The g-tensor of a Kramers doublet: one p electron

General statement

Treat an isolated Kramers doublet |+⟩, |−⟩ to first order in the Zeeman energy μB B·M, with M = L + gₑS and angular momenta in units of ħ. Let M_k (k = x, y, z) be the 2 × 2 matrix ⟨u|M_k|v⟩. It is Hermitian, and traceless because time reversal interchanges the pair and reverses M. The Pauli expansion therefore defines a real g:

M_k = ½ Σ_a g_ka σ_a.

Predict: what survives an SU(2) mixing of the pair?

Traces of products survive. From Tr(σ_a σ_b) = 2δ_ab and Tr(σ_a σ_b σ_c) = 2iε_abc,

G_kl = (ggᵀ)_kl = 2 Σ_uv ⟨u|M_k|v⟩⟨v|M_l|u⟩,
det g = −4i Tr(M_x M_y M_z).

Mixing turns g into gR, where R can be any proper rotation. With right-handed axes along the eigenvectors of G, a suitable R makes g diagonal (singular value decomposition), so G has eigenvalues g_x², g_y², g_z². Rotations by π flip signs in pairs, leaving one further invariant: the sign of g_x g_y g_z = det g.

The model

Represent Tl 6s²6p by one p electron outside closed shells. Take six states |m,↑⟩, |m,↓⟩ (m = 0, ±1, Condon–Shortley phases), gₑ = 2 and

H = ζ L·S + ΔL_z², with ζ > 0.

Here Δ is an assumed axial field. H conserves m_j, and m_j = ±3/2 lies at Δ + ζ/2. In the basis |1,↓⟩, |0,↑⟩, the m_j = 1/2 block has diagonal elements Δ − ζ/2 and 0, and coupling ζ/√2. Its lower eigenvalue lies below Δ − ζ/2, so the ground doublet is

|+⟩ = c|1,↓⟩ − s|0,↑⟩,
|−⟩ = s|0,↓⟩ − c|−1,↑⟩,

with c = cos θ, s = sin θ, 0 < θ < π/2 and cot 2θ = (ζ − 2Δ)/(2√2 ζ).

Predict: which component of |+⟩ contributes to M_z?

The second, since L_z + 2S_z annihilates |1,↓⟩. Thus ⟨+|M_z|+⟩ = s². The raising operators give ⟨+|L₊|−⟩ = 2√2 sc and ⟨+|S₊|−⟩ = −s². Hence g is diagonal:

g_x = g_y = 2√2 sc − 2s², g_z = 2s².

Predict: what happens in the free atom, Δ = 0?

There s² = 1/3 and the doublet is 6p₁/₂. All three factors equal 2/3, so G is 4/9 times the unit matrix and det g = 8/27.

Comparison

For assumed ratios Δ/ζ, the closed form gives g_x and g_z below. The general traces, taken over the numerically determined ground doublet of H, give G and det g. They reproduce g_x², g_z² and g_x²g_z.

Δ/ζ | g_x | g_z | G_xx | G_zz | det g
0 | 0.667 | 0.667 | 0.444 | 0.444 | 0.296
0.5 | 0.414 | 1.000 | 0.172 | 1.000 | 0.172
5 | -1.530 | 1.954 | 2.341 | 3.818 | 4.574

As Δ/ζ → ∞, s → 1: the orbital becomes p_z and (g_x, g_y, g_z) → (−2, −2, 2).

Predict: does this differ from a free spin, (2, 2, 2)?

It does not. The mixing |±⟩ → exp(∓iφ/2)|±⟩ leaves M_z unchanged and gives

M_x = ½ g_x (σ_x cos φ − σ_y sin φ),
M_y = ½ g_x (σ_x sin φ + σ_y cos φ).

G and det g are independent of φ, while φ = π reverses both g_x and g_y. By contrast, (−2, −2, −2) has the same G but determinant −8 instead of 8, so no mixing reaches it.

The ratio Δ/ζ is varied in the plot, which follows the closed forms of g_x, g_z and det g from the free atom toward the free-spin limit. Both factors start at 2/3; g_z rises toward 2, while g_x falls through zero at Δ = ζ on its way to −2. Because g_y changes sign together with g_x, the invariant det g = g_x²g_z only touches zero there and never becomes negative.

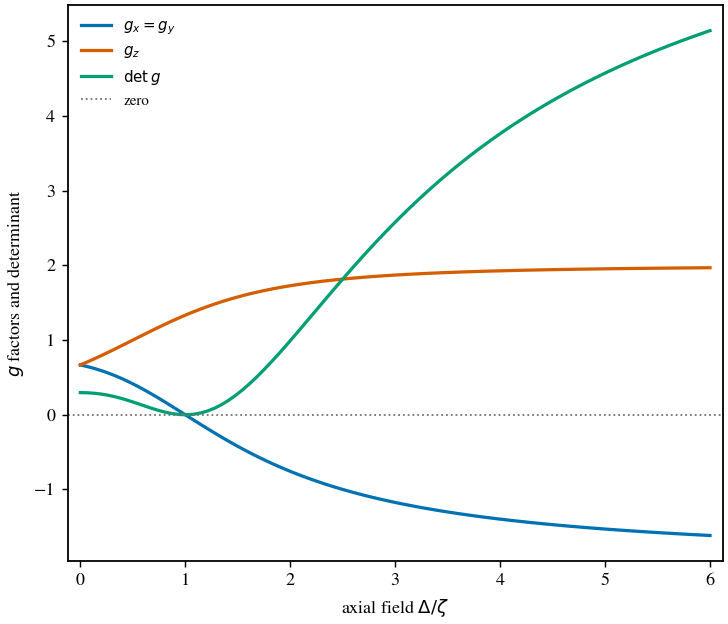

